Signal slope and peak current of a low-gain avalanche sensor

A low-gain avalanche sensor is a depleted semiconductor layer with a thin multiplying region at one face. Let d be its thickness, G its charge gain, v the common saturated drift speed of electrons and holes, and q the elementary charge. For a track that leaves n electron–hole pairs per unit length, the current due to multiplication rises with slope (G − 1) q n v²/d and peaks at (G − 1) q n v at the time d/v. At fixed n, G and v the slope is inversely proportional to the thickness, and the peak is independent of it. These results hold under the premises of section 1.

1. Premises and conventions

P1, geometry. The sensor fills the slab 0 < x < d between two plane electrodes of unlimited lateral extent. The anode is at x = 0 and the cathode at x = d, so the drift field points along +x. Electrons drift toward x = 0 and holes toward x = d.

P2, electrostatics. The slab is fully depleted and has a uniform permittivity ε. Its dopant charge is fixed. The external circuit holds both electrodes at constant potentials, which means that the readout has zero input impedance. The fields are quasi-static.

P3, track. At t = 0 a particle crosses the whole slab at right angles to the electrodes and leaves n pairs per unit length, uniformly in x. These nd pairs are the primary pairs. There are no other mobile carriers at that moment.

P4, drift. Electrons and holes move at the same constant speed v, independent of position and of d. There is no diffusion, trapping or recombination. A carrier is absorbed when it reaches an electrode. The field of the signal carriers changes neither v nor the gain.

P5, gain. Multiplication takes place in a layer of vanishing thickness at x = 0, without delay, and nowhere else. The gain G ≥ 1 is the mean number of electrons delivered to the anode for each primary electron that enters this layer, the primary electron included. Each ionisation adds one electron and one hole, so a primary electron gives rise to G − 1 secondary pairs on average. With this convention G = 1 describes a sensor without multiplication.

P6, averages. Carrier numbers are treated as continuous mean values, and the currents below are mean currents.

The signal i(t) is counted positive when conventional current flows from the external circuit into the anode. Two abbreviations are used throughout:

   T = d/v,   I₀ = q n v.

T is the time a carrier needs to cross the whole slab, and I₀ is the natural unit of current for the track.

2. The current induced by one carrier

Poisson's equation is linear, so the potential in the slab is the sum of a static part and one contribution from each mobile carrier. The static part is produced by the bias and the dopants. It puts a constant charge on the electrodes and therefore gives no current. Since the static part already takes the prescribed values on the electrodes, the contribution φ of a carrier vanishes on both of them.

For a carrier of charge s at the point (x₀, 0, 0), with δ the Dirac delta function,

   ε ∇²φ = −s δ(x − x₀) δ(y) δ(z).   (1)

We need the total charge on an electrode, so we integrate over y and z and define Φ(x) = ∬ φ dy dz. The terms of (1) with y and z derivatives turn into a flux through a distant side wall. This flux vanishes, because each term of a sine series of φ in x decays exponentially with lateral distance from the carrier. What remains is

   ε Φ″(x) = −s δ(x − x₀),   Φ(0) = Φ(d) = 0.   (2)

By (2), Φ is linear on each side of x₀ and continuous at x₀, where its derivative jumps by −s/ε. The function with these properties is

   Φ(x) = s x (d − x₀)/(εd)   for x < x₀,
   Φ(x) = s x₀ (d − x)/(εd)   for x > x₀.   (3)

Gauss's law gives the surface charge density on a conductor as ε times the field along the normal that points out of the conductor. This normal is +x at the anode and −x at the cathode. The induced charges are therefore

   Q_A = −ε Φ′(0) = −s (1 − x₀/d),
   Q_C = +ε Φ′(d) = −s x₀/d.   (4)

They add up to −s, and the permittivity has cancelled from both.

When the carrier moves with velocity u = dx₀/dt, the external circuit supplies the change of Q_A. The current into the anode is

   i = dQ_A/dt = s u/d.   (5)

This is the Shockley–Ramo theorem for plane electrodes. An electron has s = −q and u = −v, and a hole has s = +q and u = +v. Each of them thus contributes the same positive current qv/d for as long as it moves, wherever it is in the slab.

The creation and the absorption of carriers add nothing to this current. A new pair consists of opposite charges at the same x₀, whose induced charges cancel by (4). An electron arriving at the anode has induced the charge +q there and none on the cathode, so on absorption it neutralises its own induced charge without any flow through the circuit. The same argument holds for a hole arriving at the cathode.

Adding (5) over all carriers gives

   i(t) = (qv/d) N(t),   (6)

where N(t) is the number of carriers of either sign that are drifting in the slab at time t. Finding the signal has been reduced to counting carriers.

3. The primary carriers

Let ρ_e(x, t) and ρ_h(x, t) be the numbers of primary electrons and primary holes per unit length in x. By P4 their fluxes along +x are −vρ_e and +vρ_h, and no carriers are lost inside the slab. The continuity equations are

   ∂ρ_e/∂t − v ∂ρ_e/∂x = 0,
   ∂ρ_h/∂t + v ∂ρ_h/∂x = 0.   (7)

The first is solved by any function of x + vt and the second by any function of x − vt, so each distribution moves rigidly. By P3 both start as a block of height n on 0 < x < d, and no primary carriers enter through the faces afterwards. For 0 < t < T the electrons therefore occupy 0 < x < d − vt and the holes occupy vt < x < d, each with density n. Their numbers are

   N_e(t) = N_h(t) = n (d − vt).   (8)

Inserting the sum of the two in (6) gives the primary current

   i_p(t) = 2 I₀ (1 − t/T)   for 0 < t < T,   (9)

and i_p = 0 for t > T. The primary current jumps to 2I₀ at the passage of the particle and then falls linearly.

The electron density next to x = 0 remains n until the trailing edge of the block arrives there at t = T. Primary electrons thus enter the gain layer at the constant rate

   r = n v   for 0 < t < T,   (10)

and the rate is zero afterwards. The primary holes move away from the gain layer and never enter it.

4. The gain current

By P5 and (10), secondary pairs are created at x = 0 at the rate (G − 1) n v during 0 < t < T. The secondary electrons are born at the anode and are absorbed without travelling any distance. By (4) they drive no charge through the circuit. The secondary holes have the whole slab to cross, and we call their current the gain current i_g.

Let ρ_g(x, t) be the number of secondary holes per unit length. Their flux at x = 0 is vρ_g, and it must equal the rate at which they are created. This fixes the boundary value

   ρ_g(0, t) = (G − 1) n   for 0 < t < T,   (11)

with ρ_g(0, t) = 0 at other times. Inside the slab ρ_g obeys the hole equation in (7), so its value at (x, t) is the boundary value at the earlier time t − x/v. That earlier time lies between 0 and T when x lies between vt − d and vt. Hence

   ρ_g(x, t) = (G − 1) n   for vt − d < x < vt,   (12)

and ρ_g = 0 elsewhere. The secondary holes form a block of length d that slides into the slab through the anode face and out through the cathode face.

The number of secondary holes in the slab is the height of the block times the length of its overlap with 0 < x < d. For t < T the overlap runs from 0 to vt. For T < t < 2T it runs from vt − d to d. Therefore

   N_g(t) = (G − 1) n v t   for 0 < t < T,
   N_g(t) = (G − 1) n (2d − vt)   for T < t < 2T.   (13)

Multiplying by qv/d, as (6) requires, gives

   i_g(t) = (G − 1) I₀ t/T   for 0 < t < T,
   i_g(t) = (G − 1) I₀ (2 − t/T)   for T < t < 2T,   (14)

and i_g = 0 for t > 2T. The gain current is a symmetric triangle of base 2T. The slope of its rising edge is

   S_g = (G − 1) I₀/T = (G − 1) q n v²/d,   (15)

and its peak, reached at t = T = d/v, is

   I_g = S_g T = (G − 1) q n v.   (16)

The slope (15) is the product of two factors: the rate (G − 1) n v at which holes are added, and the current qv/d that each hole carries. Each factor contains one power of v, and the second supplies the 1/d.

The peak (16) occurs when the last primary electron has just been multiplied and the first secondary hole is about to be absorbed. At that moment all (G − 1) n d secondary holes are drifting together. Their number is proportional to d and the current of each is proportional to 1/d, so the thickness cancels.

5. The total current

The electrodes carry the sum of (9) and (14):

   i(t) = I₀ [2 + (G − 3) t/T]   for 0 < t < T,
   i(t) = (G − 1) I₀ (2 − t/T)   for T < t < 2T.   (17)

Both lines give (G − 1) I₀ at t = T, so the current is continuous there. After the initial jump to 2I₀, the slope of the total signal is

   S = (G − 3) q n v²/d.   (18)

The factor G − 3 can be read from the carrier count. In a time dt the slab gains (G − 1) n v dt secondary holes, while it loses n v dt primary electrons at the anode and n v dt primary holes at the cathode. The net change is (G − 3) n v dt carriers.

The sign of S decides where the maximum lies. For G < 3 the current falls from the start, and its largest value is 2I₀. For G = 3 it stays at 2I₀ until t = T. For G > 3 it rises until t = T, when the primary current has just ended, so the peak of the total signal equals the peak of the gain current:

   i_max = (G − 1) q n v   for G > 3.   (19)

In none of the three cases does the maximum contain d.

6. The collected charge

The time integral of the current provides a check on the carrier count. The primary current (9) is a triangle of height 2I₀ and base T, and the gain current (14) is a triangle of height (G − 1) I₀ and base 2T. Since I₀T = q n d, the total charge is

   Q = I₀T + (G − 1) I₀T = G q n d.   (20)

The same value follows from (4) without reference to time. For a primary pair born at x₀, the electron travels the distance x₀ and drives the charge q x₀/d through the circuit. The hole travels d − x₀ and drives q (d − x₀)/d. Each of the G − 1 secondary holes crosses the whole slab and drives q. The sum is Gq for every x₀, and nd primary pairs give (20). The G of premise P5 is thus also the ratio of the collected charge to the primary charge q n d.

7. Scaling with gain and thickness

Taking the factor G out of (15), (16) and (18) gives

   S_g = (1 − 1/G) q n G v²/d,
   S = (1 − 3/G) q n G v²/d,
   I_g = (1 − 1/G) q n G v.   (21)

For G ≫ 3 both slopes approach q n G v²/d and so scale as G/d, while the peak approaches q n G v. At finite gain, S_g and I_g lie below these limiting forms by the fraction 1/G, and S lies below by the fraction 3/G.

In (17) the thickness enters through the ratio t/T and nowhere else. Changing d at fixed n, G and v therefore stretches the pulse along the time axis and leaves its height unchanged. Halving the thickness doubles the slope, halves the duration and halves the collected charge.

The slope also fixes how a timing measurement responds to a shift of the baseline. Let G > 3, and let a threshold I_th lie between 2I₀ and (G − 1) I₀. By the first line of (17), the rising edge crosses it at

   t_th = (I_th − 2I₀)/S.   (22)

Now add a constant offset ΔI to the current, small enough that I_th − ΔI lies in the same interval. This is equivalent to replacing I_th by I_th − ΔI in (22), so the crossing moves by

   Δt = −ΔI/S = −ΔI d/[(G − 3) q n v²].   (23)

For a given offset, the timing error is proportional to d/(G − 3).

8. Relaxing three of the premises

Each of the following cases changes one premise and keeps the others.

(a) Non-uniform ionisation. Replace the constant n of P3 by a profile n(x₀) with M pairs in total. A primary electron born at x₀ reaches the gain layer at the time x₀/v, and its secondary holes drift from then until x₀/v + T. For t < T, the holes present at time t therefore come from electrons born at x₀ < vt, and (6) gives

   i_g(t) = (G − 1) (qv/d) ∫ n(x₀) dx₀,   integrated from 0 to vt.   (24)

Differentiating with respect to t gives the slope (G − 1) q v² n(vt)/d, where n(vt) is the profile at the depth vt. At t = T all secondary holes are in the slab, so the gain current takes its largest value, (G − 1) q v M/d. The peak depends on the profile through its mean M/d, and it is independent of thickness when this mean is.

(b) Unequal speeds. Let electrons and holes in P4 have different constant speeds v_e and v_h. We first count carriers that are created at a constant rate R during a time T_s and that each drift for a time T_d. Those present at time t were created later than both 0 and t − T_d, and earlier than both t and T_s. For 0 < t < T_s + T_d their number is

   N(t) = R [min(t, T_s) − max(0, t − T_d)].   (25)

The bracket rises as t until the shorter of the two times, stays constant until the longer one, and falls to zero at their sum.

For the secondary holes R = (G − 1) n v_e, T_s = d/v_e and T_d = d/v_h, and by (5) each carries the current q v_h/d. The gain current is then a trapezoid. Its slope is R q v_h/d, and its height is this slope times the shorter of the two transit times:

   S_g = (G − 1) q n v_e v_h/d,
   I_g = (G − 1) q n min(v_e, v_h).   (26)

The slope is still proportional to 1/d and the height is still independent of d. For v_e = v_h the flat top shrinks to a point, and (15) and (16) are recovered.

(c) A buried gain layer. Move the gain layer of P5 to the depth x = a, with 0 < a ≤ d/2, and let primary holes cross it without multiplication. The primary electrons born at x > a enter it at the rate nv during the time T′ = (d − a)/v. The secondary holes drift for the time T′. The secondary electrons now drift as well, for the time a/v, which does not exceed T′. Applying (25) to both kinds of secondary carrier and adding their currents gives

   i_g(t) = (G − 1) (q n v²/d) [t + min(t, a/v)]   for 0 < t < T′.   (27)

The slope is twice the value (15) until t = a/v and equals (15) from then until T′. After T′ no more secondary carriers are created, so the gain current falls. At t = T′ the bracket equals (d − a)/v + a/v = d/v. The peak therefore keeps the value (16) and arrives earlier by a/v.

9. Numerical illustration

Take a silicon sensor of thickness d = 50 µm with gain G = 20, described by premises P1 to P6. We assume a saturated speed v = 100 µm/ns for both carrier types and an ionisation density of n = 80 pairs per µm. Both are assumed parameters, so the results below are those of the model. No value of the permittivity is needed, since it cancelled in (4).

The track leaves 4000 primary pairs, which corresponds to a primary charge of 0.641 fC. The transit time is T = 0.500 ns, the current unit is I₀ = 1.28 µA, and one drifting carrier contributes qv/d = 0.320 nA.

By (15) the gain current rises with the slope

   S_g = 48.7 µA/ns.

At t = T there are 76000 secondary holes in the slab, and by (16) they carry the peak current

   I_g = 24.4 µA.

The total current (17) jumps to 2.56 µA at t = 0 and then rises with the slope S = 43.6 µA/ns to the same peak. It returns to zero at 1 ns, having delivered the charge Q = 12.8 fC. The limiting form q n G v²/d gives 51.3 µA/ns; in agreement with (21), S_g lies 5.0 % below it and S lies 15 % below it.

A threshold at half the peak, I_th = 12.2 µA, is crossed at t_th = 221 ps according to (22). By (23), an assumed baseline offset of +1 µA advances this crossing by 22.9 ps.

If the thickness is raised to 300 µm at the same n, G and v, the slope of the gain current drops to 8.12 µA/ns and the rise takes 3 ns. The collected charge grows to 76.9 fC, and the same offset advances the crossing by 138 ps. The peak current is 24.4 µA, the same as in the 50 µm sensor.

The plot below shows the total current (17) for d = 50 µm and d = 300 µm, both with G = 20, v = 100 µm/ns and n = 80 pairs per µm. Both pulses start at 2I₀ = 2.56 µA and reach the same peak of 24.4 µA, the thin sensor after 0.500 ns and the thick one after 3 ns. The greater thickness only stretches the pulse along the time axis, which lowers its slope and enlarges its area, the collected charge.

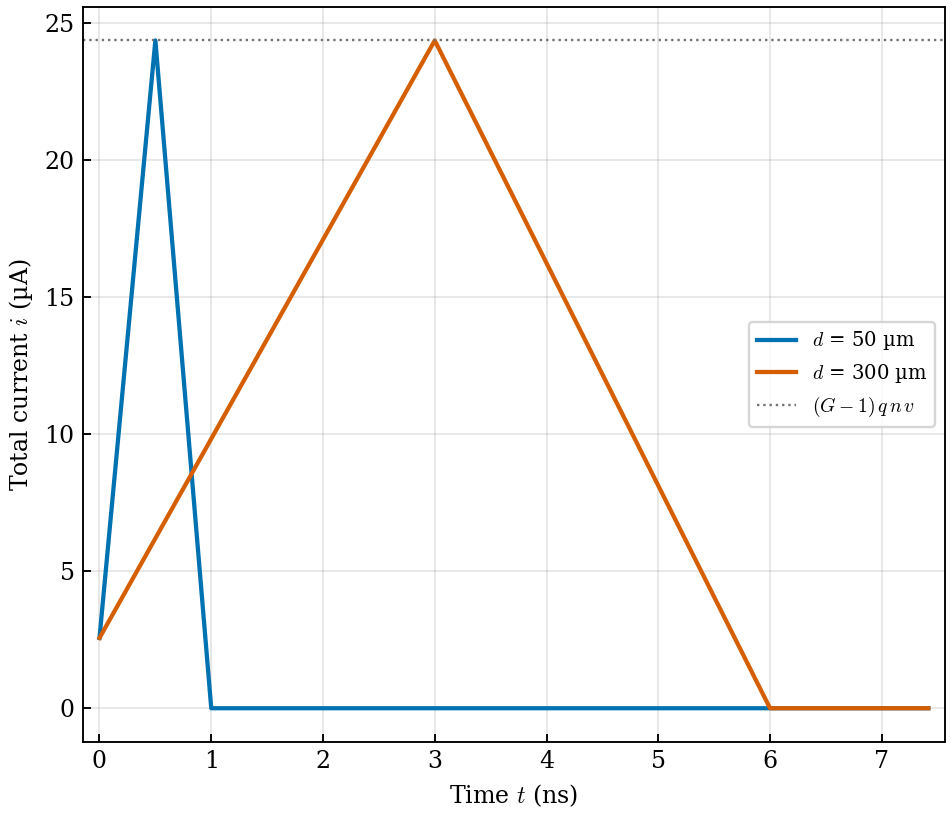

